\section*{A qutrit absorption refrigerator that resets a qubit}

\subsection*{Problem}

I model a superconducting qutrit by levels $|0\rangle,|1\rangle,|2\rangle$ with energies $0,\hbar\omega_c,\hbar\omega_h$, where $\omega_h=\omega_c+\omega_w$. Each transition couples to its own filtered line, which I treat as a Markovian thermal bath: the cold bath acts on $0\leftrightarrow1$, the work bath on $1\leftrightarrow2$ and the hot bath on $0\leftrightarrow2$. Bath $\alpha\in\{c,w,h\}$ causes upward and downward Lindblad jumps at the rates
\begin{equation}
u_\alpha=\gamma_\alpha n_\alpha,\qquad d_\alpha=\gamma_\alpha(n_\alpha+1),\qquad n_\alpha=\frac{1}{e^{a_\alpha}-1},
\end{equation}
where $a_\alpha=\beta_\alpha\hbar\omega_\alpha$ and $\beta_\alpha=1/k_BT_\alpha$. Hence $u_\alpha/d_\alpha=e^{-a_\alpha}$.

The assumed parameters of this model device are $\omega_c/2\pi=4$ GHz, $\omega_w/2\pi=6$ GHz, $1/\gamma_c=1000$ ns, $1/\gamma_w=100$ ns and $1/\gamma_h=50$ ns. The temperatures are $T_w=500$ mK, $T_h=50$ mK and $T_c=40$ mK, so that $T_w>T_h>T_c$.

(a) Find the stationary heat currents and the coefficient of performance (COP).

(b) Find the cooling condition, the largest COP and the lowest $T_c$ compatible with cooling.

(c) Replace the cold bath by a qubit with states $g,e$, gap $\hbar\omega_c$ and no bath of its own. It exchanges excitations with the qutrit incoherently, $(0,e)\leftrightarrow(1,g)$, at a rate $\kappa$ in either direction, with an assumed $1/\kappa=500$ ns. The qubit starts thermal at $T_c$ and uncorrelated with the qutrit, which starts in the stationary state set by the two remaining baths. Find the final excited population, the heat exchanged and the mean reset time.

(d) With the cold bath restored, relate the limit $T_w\to\infty$ to the three-level maser.

\subsection*{(a) Stationary currents}

I count fluxes as positive along the cycle $0\to1\to2\to0$. With level populations $P_k$ they are
\begin{equation}
j_c=u_cP_0-d_cP_1,\qquad j_w=u_wP_1-d_wP_2,\qquad j_h=d_hP_2-u_hP_0,
\end{equation}
and the populations obey $\dot P_0=j_h-j_c$, $\dot P_1=j_c-j_w$, $\dot P_2=j_w-j_h$. Stationarity forces $j_c=j_w=j_h\equiv j$. The normalized solution is $P_k=D_k/D$, with $D=D_0+D_1+D_2$ and
\begin{equation}
\begin{aligned}
D_0&=d_cd_h+d_cd_w+u_wd_h,\\
D_1&=u_cd_w+u_cd_h+u_hd_w,\\
D_2&=u_hu_w+u_cu_w+d_cu_h.
\end{aligned}
\end{equation}
Substitution into any of the three fluxes gives the same value,
\begin{equation}\label{eq:flux}
j=\frac{u_cu_wd_h-d_cd_wu_h}{D}=\frac{d_cd_wu_h}{D}\left(e^{A}-1\right),\qquad A=a_h-a_c-a_w .
\end{equation}
Each jump carries one quantum of its transition. Counting heat as positive when it enters the qutrit, I have
\begin{equation}\label{eq:currents}
J_c=\hbar\omega_c\,j,\qquad J_w=\hbar\omega_w\,j,\qquad J_h=-\hbar\omega_h\,j,
\end{equation}
which sum to zero. The currents are tightly coupled: all three are proportional to one flux, and for $j\neq0$ the COP is independent of rates and temperatures,
\begin{equation}
\varepsilon=\frac{J_c}{J_w}=\frac{\omega_c}{\omega_w}=0.667.
\end{equation}

The data give $a_c=4.80$, $a_w=0.576$, $a_h=9.60$ and $A=4.22$. The rates are
\begin{equation}
\begin{aligned}
u_c&=8300\ \mathrm{s^{-1}}, & d_c&=1.01 \times 10^{6}\ \mathrm{s^{-1}},\\
u_w&=1.28 \times 10^{7}\ \mathrm{s^{-1}}, & d_w&=2.28 \times 10^{7}\ \mathrm{s^{-1}},\\
u_h&=1360\ \mathrm{s^{-1}}, & d_h&=2.00 \times 10^{7}\ \mathrm{s^{-1}}.
\end{aligned}
\end{equation}
Then $D=3.01 \times 10^{14}\ \mathrm{s^{-2}}$ and $j=6990\ \mathrm{s^{-1}}$, so that
\begin{equation}
J_c=1.85 \times 10^{-20}\ \mathrm{W},\qquad J_w=2.78 \times 10^{-20}\ \mathrm{W},\qquad J_h=-4.63 \times 10^{-20}\ \mathrm{W}.
\end{equation}

\subsection*{(b) Cooling window and virtual temperature}

By Eq.~\eqref{eq:flux}, $j$ has the sign of $A$. Eliminating $\omega_h$, I find
\begin{equation}
A=\hbar\omega_w(\beta_h-\beta_w)-\hbar\omega_c(\beta_c-\beta_h).
\end{equation}
Since $\beta_c>\beta_h>\beta_w$, cooling ($J_c>0$) is equivalent to
\begin{equation}
\frac{\omega_c}{\omega_w}<\varepsilon_C\equiv\frac{\beta_h-\beta_w}{\beta_c-\beta_h}=3.60,
\end{equation}
which the data satisfy. To identify $\varepsilon_C$, I write the stationary entropy production,
\begin{equation}
\dot S=-\sum_\alpha\frac{J_\alpha}{T_\alpha}=k_B\left[(\beta_h-\beta_w)J_w-(\beta_c-\beta_h)J_c\right]=k_BjA\ge0 .
\end{equation}
Here $\dot S=4.08 \times 10^{-19}\ \mathrm{W/K}$. The bracket vanishes at $J_c/J_w=\varepsilon_C$, so $\varepsilon_C$ is the reversible, or Carnot, COP. As $\varepsilon$ rises to $\varepsilon_C$, $A$ falls to zero. Because $D>d_cd_w$, Eq.~\eqref{eq:flux} bounds the flux in the cooling window by $0<j<u_h(e^A-1)$. At finite rates the Carnot COP is therefore reached at zero cooling power.

Next I disconnect the cold bath. Then $j=0$, and the populations, which I now call $q_k$, satisfy $q_2/q_0=e^{-a_h}$ and $q_2/q_1=e^{-a_w}$. Their quotient defines the virtual temperature $T_v=1/k_B\beta_v$ of the lower transition:
\begin{equation}\label{eq:virtual}
\frac{q_1}{q_0}=e^{-a_v},\qquad a_v=\beta_v\hbar\omega_c=a_h-a_w,\qquad T_v=\frac{\omega_c}{\omega_h/T_h-\omega_w/T_w}.
\end{equation}
With the cold bath connected, $A=\hbar\omega_c(\beta_v-\beta_c)$, so heat leaves that bath when $T_c>T_v$. The data give $a_v=9.02$ and a lower limit $T_v=21.3$ mK.

\subsection*{(c) Resetting the qubit}

The six joint states form an open chain, which I number $m=1,\dots,6$ from the left:
\begin{equation}
(1,e)\underset{d_w}{\overset{u_w}{\rightleftharpoons}}(2,e)\underset{u_h}{\overset{d_h}{\rightleftharpoons}}(0,e)\underset{\kappa}{\overset{\kappa}{\rightleftharpoons}}(1,g)\underset{d_w}{\overset{u_w}{\rightleftharpoons}}(2,g)\underset{u_h}{\overset{d_h}{\rightleftharpoons}}(0,g).
\end{equation}
Let $R_m$ be their probabilities and $p=R_1+R_2+R_3$ the excited population of the qubit. No probability leaves the ends, so every link is balanced in the stationary state $\bar R_m$. The four bath links make this state a product of the $q_k$ and the qubit populations $p_v$, $1-p_v$. The middle link requires $q_0p_v=q_1(1-p_v)$, whence
\begin{equation}
p_v=\frac{1}{1+e^{a_v}}=1.21 \times 10^{-4}.
\end{equation}
The qubit ends thermal at $T_v$. It starts at $p_i=1/(1+e^{a_c})=0.00817$, so its excited population drops by a factor of $67.7$.

With $\Delta=p_i-p_v$, the initial deviation is $R_m(0)-\bar R_m=\Delta\,\delta_m$, where $\delta=(q_1,q_2,q_0,-q_1,-q_2,-q_0)$. The net probability that crosses link $m$ to the right during the reset is the initial excess on its left, $\Delta\,s_m$, with
\begin{equation}
s_m=\sum_{l\le m}\delta_l,\qquad s=(q_1,\;q_1+q_2,\;1,\;q_0+q_2,\;q_0).
\end{equation}
The work links carry $\Delta(s_1+s_4)=\Delta$ and the hot links carry $\Delta(s_2+s_5)=\Delta$, so tight coupling holds for the whole reset. On average the qubit loses $\hbar\omega_c\Delta=2.13 \times 10^{-26}$ J, the work bath supplies $\hbar\omega_w\Delta=3.20 \times 10^{-26}$ J, and the hot bath receives $\hbar\omega_h\Delta=5.33 \times 10^{-26}$ J.

I define the mean reset time and five link coefficients by
\begin{equation}
\tau=\frac1\Delta\int_0^\infty(p-p_v)\,dt,\qquad c_m=\bar R_m r_m ,
\end{equation}
where $r=(u_w,d_h,\kappa,u_w,d_h)$ lists the rightward rates. Thus $c_m$ is the stationary one-way flux of link $m$, equal in both directions. Put $x_m=\int_0^\infty(R_m/\bar R_m-1)\,dt$. Integrating the net flux of a link over time gives
\begin{equation}
c_m(x_m-x_{m+1})=\Delta\,s_m .
\end{equation}
I now evaluate $\sum_m\delta_mx_m$ in two ways. The ratio $\delta_m/\bar R_m$ equals $1/p_v$ on the $e$ states and $-1/(1-p_v)$ on the $g$ states, so the sum is $\tau\Delta/[p_v(1-p_v)]$. Summation by parts turns it into $\sum_ms_m(x_m-x_{m+1})=\Delta\sum_ms_m^2/c_m$. Equating the two,
\begin{equation}
\tau=p_v(1-p_v)\sum_{m=1}^{5}\frac{s_m^2}{c_m},
\end{equation}
independently of $p_i$. With $q_0=0.99981$, $q_1=1.21 \times 10^{-4}$ and $q_2=6.78 \times 10^{-5}$, the exchange link contributes $500$ ns, the work links $77.9$ ns and the hot links $88.9$ ns. The model's mean reset time is $\tau=667$ ns.

\subsection*{(d) The maser limit}

I let $T_w\to\infty$ and $\gamma_w\to0$ at fixed $W=\gamma_wn_w$. Then $u_w=d_w=W$ and $j_w=W(P_1-P_2)$, while the entropy current $J_w/T_w$ vanishes.

For comparison I replace the work bath by a resonant classical drive, keeping the cold and hot jump rates unchanged. In the rotating frame and the rotating-wave approximation its Hamiltonian is $\tfrac12\hbar\Omega\,(|1\rangle\langle2|+|2\rangle\langle1|)$. The coherence $\rho_{12}$ of the density matrix and the driven flux obey
\begin{equation}
\dot\rho_{12}=\frac{i\Omega}{2}(P_1-P_2)-\frac{d_c+d_h}{2}\,\rho_{12},\qquad j_w=\Omega\,\mathrm{Im}\,\rho_{12}.
\end{equation}
Setting $\dot\rho_{12}=0$ gives $j_w=W(P_1-P_2)$ with $W=\Omega^2/(d_c+d_h)$. The infinitely hot bath thus produces the stationary populations and currents of the driven three-level maser, with $J_w$ the power supplied by the field.

At $\beta_w=0$, Eq.~\eqref{eq:virtual} gives $T_v=T_h\omega_c/\omega_h=20$ mK. For $T_v<T_c<T_h$, as in the data, the device refrigerates with $\varepsilon<T_c/(T_h-T_c)=4$. For $T_c<T_v$ the cycle reverses: $j<0$ implies the inversion $P_2>P_1$, and the qutrit delivers power to the field. By Eq.~\eqref{eq:currents} its efficiency is then
\begin{equation}
\eta=\frac{-J_w}{J_h}=\frac{\omega_w}{\omega_h}=0.600.
\end{equation}
The reversal condition $T_c/T_h<\omega_c/\omega_h$ is the same as the Carnot bound $\eta<1-T_c/T_h$. Refrigerator and engine meet at $T_c=T_v$, where all three currents vanish.

The flux $j$, plotted against $T_c$, changes sign at $T_v$: it rises steeply on the refrigerator side and levels off at a small negative value on the reversed side. A hotter work bath moves the crossing down, from 23.5 mK at $T_w=200$ mK to 21.3 mK at $T_w=500$ mK and to 20 mK in the maser limit, drawn for $W=1.28 \times 10^{7}\ \mathrm{s^{-1}}$. All curves have $T_h=50$ mK, and the remaining parameters keep their assumed values.

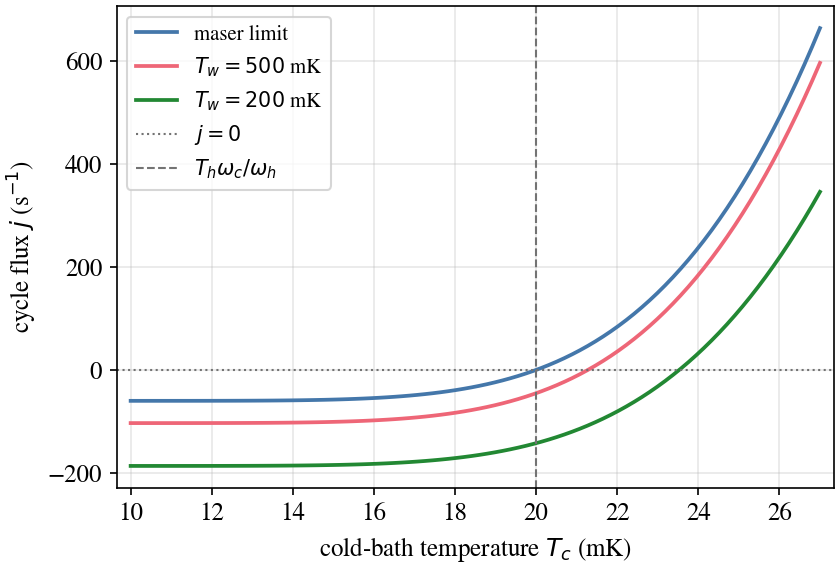

